On a $(001)$ wafer of thickness $h$ the $\{111\}$ slip planes meet the faces along two perpendicular $\langle110\rangle$ directions, and a plane that crosses the wafer has the projected width $h/\sqrt2$. On a $(111)$ wafer they meet the faces along three $\langle110\rangle$ directions $60^\circ$ apart. The numbers below refer to a silicon wafer thinned to $h=100\,\mu\mathrm{m}$, with $(001)$ faces unless another orientation is named.

\paragraph{What is assumed.}
The crystal has the diamond structure with cube edge $a$: a face-centred cubic lattice together with a copy displaced by $(a/4)(1,1,1)$. The axes $x,y,z$ lie along the cube edges, so the vector $(p,q,r)$ is both the direction $[pqr]$ and a normal of the plane $(pqr)$. A bar marks a negative index; $\langle pqr\rangle$ and $\{pqr\}$ denote the families related by cubic symmetry. Slip is taken to occur on $\{111\}$ planes, with a Burgers vector $(a/2)\langle110\rangle$ that lies in the plane. The wafer is the slab $0\le\mathbf N\cdot\mathbf r\le h$, where $\mathbf N$ is the unit normal, $\mathbf N\cdot\mathbf r$ is called height, and the back face is at height zero. Each slipped area is flat and reaches both faces. All directions and lengths refer to the undeformed slab.

\paragraph{What ``trace'' and ``projected width'' mean.}
A trace is the line in which a slip plane cuts a face. It has no sense of direction, so $[110]$ and $[\bar1\bar10]$ describe the same trace. Since the faces are parallel, a slip plane has parallel traces on the front and on the back. Projected along $\mathbf N$ onto one face, the two traces bound a strip. The projected width $w$ is the width of this strip, measured at right angles to the traces.

\paragraph{Four sites hold all the slip planes.}
Put $s=a/2$ and take the lattice sites
\begin{equation}
O=(0,0,0),\quad A=s(0,1,1),\quad B=s(1,0,1),\quad C=s(1,1,0).
\label{eq:sites}
\end{equation}
Every pair is a distance $\sqrt2\,s$ apart, so the sites form a regular tetrahedron. Its six edges run along the six $\langle110\rangle$ lines and are, up to sign, the six Burgers vectors. Its centre $(a/4)(1,1,1)$ is a site of the second sublattice, and the four sites are the nearest neighbours of that atom. Substitution of the coordinates verifies the equations of the four triangles:
\begin{equation}
\begin{array}{lll}
ABC: & x+y+z=2s, & \mathbf m_1=(1,1,1),\\
OAB: & -x-y+z=0, & \mathbf m_2=(-1,-1,1),\\
OAC: & x-y+z=0, & \mathbf m_3=(1,-1,1),\\
OBC: & -x+y+z=0, & \mathbf m_4=(-1,1,1).
\end{array}
\label{eq:planes}
\end{equation}
The normals $\mathbf m_i$ and their negatives exhaust the eight vectors $(\pm1,\pm1,\pm1)$, so each $\{111\}$ orientation occurs once. Four triangles with three edges each give twelve slip systems. Three sites define at most one plane, so no smaller set of sites defines all four orientations. Choosing a wafer orientation now amounts to choosing which way is up for this tetrahedron.

\paragraph{Why four planes give two directions on $(001)$.}
With $\mathbf N=(0,0,1)$ the sites $O$ and $C$ lie at height zero and $A$ and $B$ at height $s$. The model is a wafer with two layers of two sites each. Cut it at height $ts$, with $0<t<1$. The cut meets the edges $OA$, $OB$, $CB$ and $CA$, in that order, at
\begin{equation}
\begin{array}{ll}
P_1=s(0,t,t), & P_2=s(t,0,t),\\
P_3=s(1,1-t,t), & P_4=s(1-t,1,t).
\end{array}
\end{equation}
The sides of this quadrilateral are the traces of the four triangles:
\begin{equation}
\begin{array}{l}
P_2-P_1=P_3-P_4=st\,(1,-1,0),\\
P_3-P_2=P_4-P_1=s(1-t)\,(1,1,0).
\end{array}
\label{eq:rectangle}
\end{equation}
Since $(1,-1,0)\cdot(1,1,0)=0$, the section is a rectangle at every height. The planes $(111)$ and $(\bar1\bar11)$ share the trace direction $[1\bar10]$, and the planes $(1\bar11)$ and $(\bar111)$ share $[110]$. The count falls from four to two because each of the two horizontal edges, $AB$ and $OC$, belongs to two triangles.

\paragraph{Where the factor $1/\sqrt2$ comes from.}
The triangle $OAB$ rises from the site $O$ on the back face to the edge $AB$ on the front face. The midpoint of that edge is
\begin{equation}
Q=\frac{A+B}{2}=s\left(\frac12,\frac12,1\right).
\label{eq:mid}
\end{equation}
The vector from $O$ to $Q$ is perpendicular to $AB$. Its vertical part is $s$, and its horizontal part $(s/2)(1,1,0)$ has length $s/\sqrt2$. For the two-layer wafer, whose thickness is $s$, this gives
\begin{equation}
\frac{w}{h}=\frac{s/\sqrt2}{s}=\frac1{\sqrt2}.
\label{eq:w001}
\end{equation}
Seen along $[001]$, the four sites are the corners of a square of side $s$ with diagonals $OC$ and $AB$. Each triangle covers the half of the square on one side of a diagonal. All four therefore have the same projected width, half the diagonal of the square.

\paragraph{Why two layers settle the case of a thick wafer.}
The vectors $A$ and $B$ are lattice translations, and the plane of $OAB$ contains the sites $iA+jB$ for all integers $i,j$. With the horizontal unit vector $\mathbf u=(1,1,0)/\sqrt2$, which is perpendicular to the trace,
\begin{equation}
(iA+jB)\cdot\mathbf N=(i+j)\,s,\qquad
(iA+jB)\cdot\mathbf u=(i+j)\,\frac{s}{\sqrt2}.
\end{equation}
Sites with the same value of $i+j$ form a horizontal row, and each row lies higher than the preceding one by $s$ and to its side by $s/\sqrt2$. After $M$ such steps the thickness is $Ms$ and the width is $Ms/\sqrt2$. Both $M$ and $a$ cancel from the ratio, so Eq.~(\ref{eq:w001}) holds for any number of layers, with no end correction. For a model lattice with an assumed cube edge $a=0.5$ nm, one step rises by $0.250$ nm and advances by $0.177$ nm.

The second sublattice is a translated copy of the first. A translation changes the constant in each plane equation of (\ref{eq:planes}) and keeps the normal, so it shifts the front and back traces equally. Trace directions and widths are thus the same whichever pair of adjacent $\{111\}$ atomic layers the slip passes between.

\paragraph{Why four planes give three directions on $(111)$.}
Take $\mathbf N=(1,1,1)/\sqrt3$. The site $O$ is at height zero, and $A$, $B$, $C$ are all at height $2s/\sqrt3$. The triangle $ABC$ is parallel to the faces: a slip plane of this orientation inside the wafer reaches neither face and has no trace. The other three triangles meet the front face in the edges
\begin{equation}
B-A=s(1,-1,0),\quad C-B=s(0,1,-1),\quad A-C=s(-1,0,1).
\end{equation}
Any two of these vectors have the scalar product $-s^2$, and each has the squared length $2s^2$. The cosine between them is $-1/2$. As lines without a sense they meet at $\pi/3$, which is the angle of $60^\circ$ in the opening statement.

The projection of $O$ onto the front face is the centroid $K=(2s/3)(1,1,1)$ of $ABC$. The vector from it to the middle of $AB$ is $Q-K=(s/6)(-1,-1,2)$, of length $s/\sqrt6$. Hence
\begin{equation}
\frac{w}{h}=\frac{s/\sqrt6}{2s/\sqrt3}=\frac1{2\sqrt2}.
\label{eq:w111}
\end{equation}
A cyclic permutation of $x,y,z$ keeps $\mathbf N$ and permutes $A,B,C$, so the three inclined planes have this same width. At equal thickness it is half the width on $(001)$.

\paragraph{A trace need not be a $\langle110\rangle$ line.}
Take $\mathbf N=(1,1,0)/\sqrt2$. The edge $OC$ is now vertical, with $O$ at height zero and $C$ at height $\sqrt2\,s$. The sites $A$ and $B$ lie halfway up, level with the midpoint $D=(s/2)(1,1,0)$ of $OC$. The section at that height is the triangle $ABD$, with sides
\begin{equation}
B-A=s(1,-1,0),\quad A-D=\frac s2(-1,1,2),\quad B-D=\frac s2(1,-1,2).
\end{equation}
The planes $OAC$ and $OBC$ contain the vertical edge and have $w=0$. Their traces are the two $\langle112\rangle$ lines $AD$ and $BD$, which meet at $\arccos(1/3)=70.53^\circ$. The planes $OAB$ and $ABC$ share the trace $[1\bar10]$. From $O$ to $Q$, and likewise from $C$ to $Q$, the height changes by $s/\sqrt2$ while the horizontal displacement is $s(0,0,1)$. For these two planes
\begin{equation}
\frac wh=\frac{s}{s/\sqrt2}=\sqrt2.
\label{eq:w110}
\end{equation}
The $\langle110\rangle$ lines in a slip plane are the three edge directions of its triangle. A trace is therefore a $\langle110\rangle$ line if one of these edges is horizontal, and is not one otherwise. On $(001)$ and $(111)$ every inclined triangle has a horizontal edge; on $(110)$ two triangles have none.

\paragraph{The general statement.}
Let a plane $\mathbf n\cdot\mathbf r=c$, with unit normal $\mathbf n$, be inclined to the faces at the angle $\theta$, where $\cos\theta=|\mathbf n\cdot\mathbf N|$ and $0<\theta\le\pi/2$. Its trace is perpendicular to both normals and so runs along $\mathbf n\times\mathbf N$. Write $\mathbf r=\mathbf r_\parallel+\zeta\mathbf N$ and $\mathbf n_\parallel=\mathbf n-(\mathbf n\cdot\mathbf N)\mathbf N$, where $\zeta$ is the height, the subscript marks the part parallel to the faces, and $|\mathbf n_\parallel|=\sin\theta$. The plane equation becomes
\begin{equation}
\mathbf n_\parallel\cdot\mathbf r_\parallel=c-\zeta\,(\mathbf n\cdot\mathbf N).
\end{equation}
At fixed $\zeta$ this is a line with normal $\mathbf n_\parallel$. Raising $\zeta$ from $0$ to $h$ lowers the right side by $h\,\mathbf n\cdot\mathbf N$. The perpendicular offset from the back trace to the front trace, and its length, are then
\begin{equation}
\mathbf d=-h\,\frac{(\mathbf n\cdot\mathbf N)\,\mathbf n_\parallel}{\sin^2\theta},
\qquad
w=|\mathbf d|=h\cot\theta=h\,\frac{|\mathbf m\cdot\mathbf N|}{|\mathbf m\times\mathbf N|}.
\label{eq:general}
\end{equation}
Here $\mathbf m$ is any nonzero multiple of $\mathbf n$. Reversing $\mathbf n$ leaves $\mathbf d$ unchanged, so the signs chosen in (\ref{eq:planes}) have no effect on the result.

\paragraph{The four sites against the general statement.}
For the normals of (\ref{eq:planes}), $|\mathbf m|^2=3$ and $|\mathbf m\times\mathbf N|^2=3-(\mathbf m\cdot\mathbf N)^2$. On $(001)$ all four planes have $(\mathbf m\cdot\mathbf N)^2=1$, so $w^2/h^2=1/2$. On $(111)$ the three inclined planes have $(\mathbf m\cdot\mathbf N)^2=1/3$, so $w^2/h^2=1/8$. On $(110)$ two planes have $(\mathbf m\cdot\mathbf N)^2=2$, so $w^2/h^2=2$, and two have $\mathbf m\cdot\mathbf N=0$. These values reproduce Eqs.~(\ref{eq:w001}), (\ref{eq:w111}) and (\ref{eq:w110}), and the cross products reproduce the sides of the three sections. For $h=100\,\mu\mathrm{m}$:

\begin{center}
\begin{tabular}{lllccc}
face & planes & traces & $\theta$ (degrees) & $w/h$ & $w$ ($\mu$m)\\
\hline
$(001)$ & $(111)$, $(\bar1\bar11)$ & $[1\bar10]$ & 54.74 & $1/\sqrt2$ & 70.7\\
$(001)$ & $(1\bar11)$, $(\bar111)$ & $[110]$ & 54.74 & $1/\sqrt2$ & 70.7\\
$(111)$ & $(\bar1\bar11)$, $(1\bar11)$, $(\bar111)$ & $[1\bar10]$, $[\bar101]$, $[01\bar1]$ & 70.53 & $1/(2\sqrt2)$ & 35.4\\
$(110)$ & $(111)$, $(\bar1\bar11)$ & $[1\bar10]$ & 35.26 & $\sqrt2$ & 141\\
$(110)$ & $(1\bar11)$, $(\bar111)$ & $[\bar112]$, $[1\bar12]$ & 90.00 & $0$ & $0$\\
\end{tabular}
\end{center}

The assumed cube edge enters none of these entries.

\paragraph{The four widths are not independent.}
In the matrix sum $\sum_i\mathbf m_i\mathbf m_i^{\mathsf T}$ the off-diagonal elements cancel and each diagonal element is $4$. Thus $\sum_i(\mathbf m_i\cdot\mathbf N)^2=4$ for any unit vector $\mathbf N$, or
\begin{equation}
\sum_{i=1}^4\cos^2\theta_i=\sum_{i=1}^4\frac{w_i^2}{h^2+w_i^2}=\frac43,
\label{eq:sum}
\end{equation}
where a plane parallel to the faces counts as infinitely wide and contributes $1$. At least one term is $1/3$ or more, so on any face at least one orientation has $w\ge h/\sqrt2$. If none exceeds this bound, all four terms equal $1/3$ and $(\mathbf m_i\cdot\mathbf N)^2=1$ for every $i$. Expanding these four conditions and adding them in pairs gives $N_xN_y=N_yN_z=N_zN_x=0$, which puts $\mathbf N$ along a cube axis. Among all wafer orientations of a given thickness, the $\{001\}$ faces therefore make the largest of the four widths smallest.

\paragraph{The width is not the length of a line in the plane.}
Return to $(001)$ and the plane $(\bar1\bar11)$. A straight line in this plane that joins the back face to the front face spans the vector
\begin{equation}
\mathbf l=h\left(\frac12,\frac12,1\right)+\frac{\lambda}{\sqrt2}\,(1,-1,0),
\end{equation}
where $\lambda$ is its advance along the trace. The two terms are perpendicular, so its true and projected lengths are
\begin{equation}
|\mathbf l|=\sqrt{\frac{3h^2}{2}+\lambda^2},\qquad
|\mathbf l_\parallel|=\sqrt{\frac{h^2}{2}+\lambda^2}.
\end{equation}
The width $w=70.7\,\mu\mathrm{m}$ is the smallest projected length, reached at $\lambda=0$. The same line has the true length $h\sqrt{3/2}=122\,\mu\mathrm{m}$, which is the width of the slip plane measured within itself. A dislocation that crosses the wafer along the inclined edge direction $[011]$ has $\lambda=-h/\sqrt2$ and $\mathbf l=(0,h,h)$. Its true length is $\sqrt2\,h=141\,\mu\mathrm{m}$, and its projection has length $h$ and points along $[010]$. A strip measured along a cube axis in the face thus gives $h$, whereas the measurement across the traces gives $h/\sqrt2$.

\paragraph{One trace leaves two planes; two traces decide.}
On $(001)$, Eq.~(\ref{eq:general}) gives the four offsets
\begin{equation}
\mathbf d_2=-\mathbf d_1=\frac h2(1,1,0),\qquad
\mathbf d_4=-\mathbf d_3=\frac h2(1,-1,0),
\label{eq:offsets}
\end{equation}
with the numbering of (\ref{eq:planes}) and with both faces described in the same crystal axes. Planes that share a trace direction lean in opposite senses. The direction of a front trace selects a pair of planes, and the side on which the matching back trace lies selects one member of the pair. If the two members meet in a line on the back face, their front traces are $2w=\sqrt2\,h=141\,\mu\mathrm{m}$ apart.

\paragraph{A trace need not carry a step.}
Slip by a Burgers vector $\mathbf b$ displaces the crystal on one side of the plane by $\mathbf b$ relative to the other side. The face acquires a step of height $|\mathbf b\cdot\mathbf N|$ along the trace. In the four-site model this is the difference in height between the ends of an edge. On $(001)$ each triangle has one horizontal edge and two edges that rise by $s$. Four of the twelve slip systems therefore leave no step, and eight leave a step of $a/2$ per Burgers vector. On $(111)$ the edges of $ABC$ are horizontal, and the three edges from $O$ rise by $a/\sqrt3$; each of the latter belongs to two triangles, so six systems leave a step and six do not. For the model lattice the two step heights are $0.250$ nm and $0.289$ nm. Since $\mathbf b$ is absent from Eq.~(\ref{eq:general}), repeated slip on one plane can change the height of the step while the trace direction and $w$ stay the same.

\paragraph{What thinning changes.}
Suppose that the $(001)$ wafer slipped at a thickness $h_0=775\,\mu\mathrm{m}$ and was then thinned from the back to $100\,\mu\mathrm{m}$. The normals are unchanged, so the trace directions are unchanged, and the front traces stay in place. The projected width falls from $548\,\mu\mathrm{m}$ to $70.7\,\mu\mathrm{m}$. In projection each back trace moves towards its front trace by $(h_0-h)/\sqrt2=477\,\mu\mathrm{m}$.

Let a set of parallel slip planes have front traces at a regular spacing $\Lambda$. Their strips have width $w$ and repeat with period $\Lambda$, so a line along $\mathbf N$ crosses $w/\Lambda$ planes on average. Neighbouring strips overlap when $w>\Lambda$, that is, when the thickness exceeds $\sqrt2\,\Lambda$. For $\Lambda=200\,\mu\mathrm{m}$ this thickness is $283\,\mu\mathrm{m}$. Before thinning the strips overlap, with $w/\Lambda=2.74$. After thinning $w/\Lambda=0.354$, and they are separated by gaps of $129\,\mu\mathrm{m}$.

\paragraph{What a tilt of the face changes.}
Let $\theta_0=\arctan\sqrt2$ be the inclination on $(001)$, and tilt the normal towards $[110]$ by an angle $\delta$, with $0\le\delta<\pi/2-\theta_0$. The normal and two perpendicular unit vectors in the new face are
\begin{equation}
\begin{array}{l}
\mathbf N=(\sin\delta/\sqrt2,\ \sin\delta/\sqrt2,\ \cos\delta),\\
\mathbf e_1=(\cos\delta/\sqrt2,\ \cos\delta/\sqrt2,\ -\sin\delta),\qquad
\mathbf e_2=(-1,1,0)/\sqrt2.
\end{array}
\end{equation}
The edge $AB$ stays horizontal, so the planes $(111)$ and $(\bar1\bar11)$ keep their trace along $\mathbf e_2$. Their inclinations follow from $\cos\theta=(\cos\delta\pm\sqrt2\sin\delta)/\sqrt3=\cos(\theta_0\mp\delta)$, with the upper sign for $(111)$. Equation~(\ref{eq:general}) gives, with $\delta$ in radians,
\begin{equation}
w_{1,2}=h\,\frac{1\pm\sqrt2\tan\delta}{\sqrt2\mp\tan\delta}
=\frac h{\sqrt2}\pm\frac32\,h\delta+O(h\delta^2).
\label{eq:tilt12}
\end{equation}
The other two planes have $\mathbf m\cdot\mathbf N=\cos\delta$ and
\begin{equation}
\mathbf m_3\times\mathbf N=-\sqrt2\,\mathbf e_1+\sin\delta\,\mathbf e_2,\qquad
\mathbf m_4\times\mathbf N=\sqrt2\,\mathbf e_1+\sin\delta\,\mathbf e_2.
\end{equation}
Their traces turn away from $\mathbf e_1$ in opposite senses by an angle $\psi$, and their widths remain equal:
\begin{equation}
\tan\psi=\frac{\sin\delta}{\sqrt2},\qquad
w_3=w_4=\frac{h\cos\delta}{\sqrt{2+\sin^2\delta}}.
\label{eq:tilt34}
\end{equation}
For $\delta=4^\circ$ and $h=100\,\mu\mathrm{m}$, the widths are $w_1=81.7\,\mu\mathrm{m}$, $w_2=60.7\,\mu\mathrm{m}$ and $w_3=w_4=70.5\,\mu\mathrm{m}$. The single trace direction $[110]$ splits into two directions $2\psi=5.65^\circ$ apart. A thickness inferred as $\sqrt2\,w_1$ would be too large by $16$ per cent. At $\delta=0$, Eqs.~(\ref{eq:tilt12}) and (\ref{eq:tilt34}) return the rectangle of Eq.~(\ref{eq:rectangle}), with its two perpendicular $\langle110\rangle$ directions, and the common width $h/\sqrt2$.

How quickly do the four widths separate as the face is tilted away from $(001)$? The plot shows them against $\delta$ for $h=100\,\mu\mathrm{m}$: $w_1$ rises and $w_2$ falls from $h/\sqrt2$, linearly at first, while $w_3=w_4$ falls only in second order. The first-order forms $h/\sqrt2\pm\frac32h\delta$ follow $w_1$ and $w_2$ closely over the first few degrees and underestimate both at larger tilts.

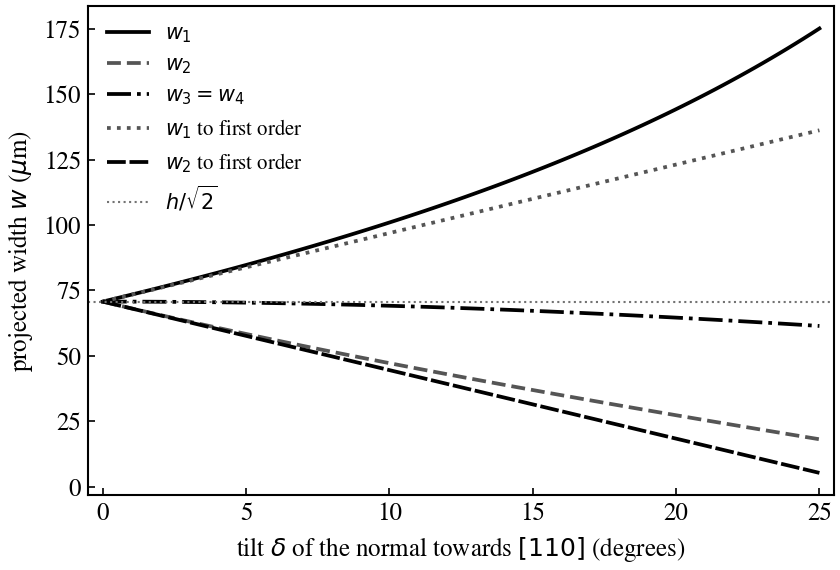

